## Inferring the wall layer and the freezing constant of water between oxide plates

Water fills slits between parallel oxide plates and exchanges matter with liquid water at fixed pressure. Each slit is cooled until it freezes, then warmed until it melts. These readings are made up for the exercise and rounded as data are:

| Slit | Plate separation $H$ (nm) | Freezing $T_f$ (K) | Melting $T_m$ (K) |
|---|---|---|---|
| First | 4.0 | 256.6 | 273.2 |
| Second | 12.0 | 268.3 | 273.1 |

All errors are independent, with standard uncertainties $\sigma_T=$ 0.1 K per temperature and $\sigma_H=$ 0.1 nm per separation.

**Problem.** Find the bulk melting temperature $T_0$, the constant $K=\gamma_{sl}vT_0/L$ and the thickness $t$ of the non-freezing layer on each plate. Here $\gamma_{sl}$ is the ice–liquid interface energy, $v$ the molar volume of ice and $L$ the molar heat of melting.

### Model

Take $\gamma_{sl}$, $v$, $L$ and $t$ as constant. Relative to the liquid-filled pore, an ice core of volume $V$ and surface $A$ has the grand potential

$$\Omega=\gamma_{sl}A-\frac{L}{v}\,\frac{T_0-T}{T_0}\,V .$$

Two premises fix the transitions:

- **Freezing** occurs at equilibrium, $\Omega=0$, so $T_f-T_0=-K\,A/V$.
- **Melting** occurs by inward growth of the wall layer. It starts when shrinking the core no longer raises $\Omega$, that is at $d\Omega/dV=0$, so $T_m-T_0=-K\,dA/dV$.

For a core of radius $r$, the freezing and melting shifts are in the ratio $3/r$ to $2/r$ in a sphere and $2/r$ to $1/r$ in a long cylinder. In a slit of plate area $S$, with the rim left out, the core has two faces of area $S$ and the volume $V=S(H-2t)$, so $A/V=2/(H-2t)$. Thinning the core leaves $A$ unchanged, so $dA/dV=0$ and

$$T_m=T_0,\qquad D\equiv T_m-T_f=K\,\frac{2}{H-2t}.$$

### Solution

The two melting readings differ by less than the standard uncertainty $\sqrt2\,\sigma_T$ of their difference, which is compatible with unshifted melting. Their mean gives $T_0=$ 273.15 K, with uncertainty $\sigma_T/\sqrt2=$ 0.07 K.

The loop widths are $D_1=$ 16.6 K and $D_2=$ 4.8 K. Equating $K=\tfrac12D_1(H_1-2t)=\tfrac12D_2(H_2-2t)$ gives

$$t=\frac{D_1H_1-D_2H_2}{2(D_1-D_2)},\qquad K=\frac{D_1D_2(H_2-H_1)}{2(D_1-D_2)}.$$

### Errors

Write $Q=D_1-D_2$ and $\Delta=H_2-H_1$. Each loop width has variance $\sigma_D^2=2\sigma_T^2$. The derivatives are

$$\frac{\partial\ln K}{\partial D_1}=-\frac{D_2}{D_1Q},\quad \frac{\partial\ln K}{\partial D_2}=\frac{D_1}{D_2Q},\quad \frac{\partial\ln K}{\partial H_2}=-\frac{\partial\ln K}{\partial H_1}=\frac1\Delta,$$

$$\frac{\partial t}{\partial D_1}=\frac{D_2\Delta}{2Q^2},\quad \frac{\partial t}{\partial D_2}=-\frac{D_1\Delta}{2Q^2},\quad \frac{\partial t}{\partial H_1}=\frac{D_1}{2Q},\quad \frac{\partial t}{\partial H_2}=-\frac{D_2}{2Q}.$$

To first order, the squared contributions add:

$$\frac{\sigma_K^2}{K^2}=\frac{\sigma_D^2}{Q^2}\left(\frac{D_1^2}{D_2^2}+\frac{D_2^2}{D_1^2}\right)+\frac{2\sigma_H^2}{\Delta^2},$$

$$\sigma_t^2=\frac{D_1^2+D_2^2}{4Q^2}\left(\sigma_H^2+\frac{\Delta^2}{Q^2}\sigma_D^2\right).$$

### Result

- $K=$ 27.0 ± 1.2 K nm
- $t=$ 0.37 ± 0.10 nm

The largest contribution to $\sigma_K$ comes from $D_2$, the loop width of the wider slit. Averaging repeated, independent temperature readings on that slit therefore reduces the largest term in the error of $K$.

The gap between melting and freezing widens ever more steeply as the plates approach each other, because the freezing temperature falls while the melting temperature stays put. The curve is $T_f=T_0-2K/(H-2t)$ and the horizontal line $T_m=T_0$, both against the plate separation $H$, with $T_0=$ 273.15 K, $K=$ 27.0 K nm and $t=$ 0.37 nm held fixed. The points are the four temperature readings from which these values were obtained.

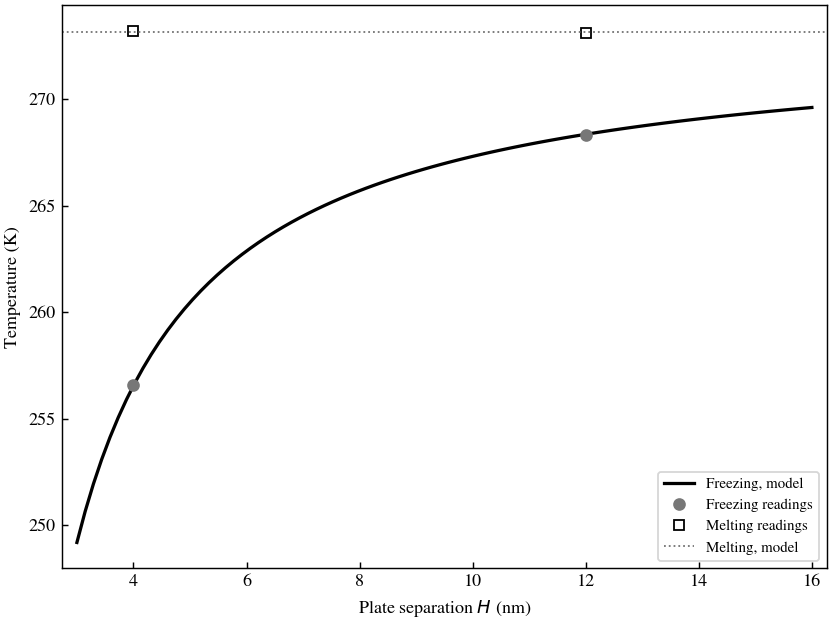

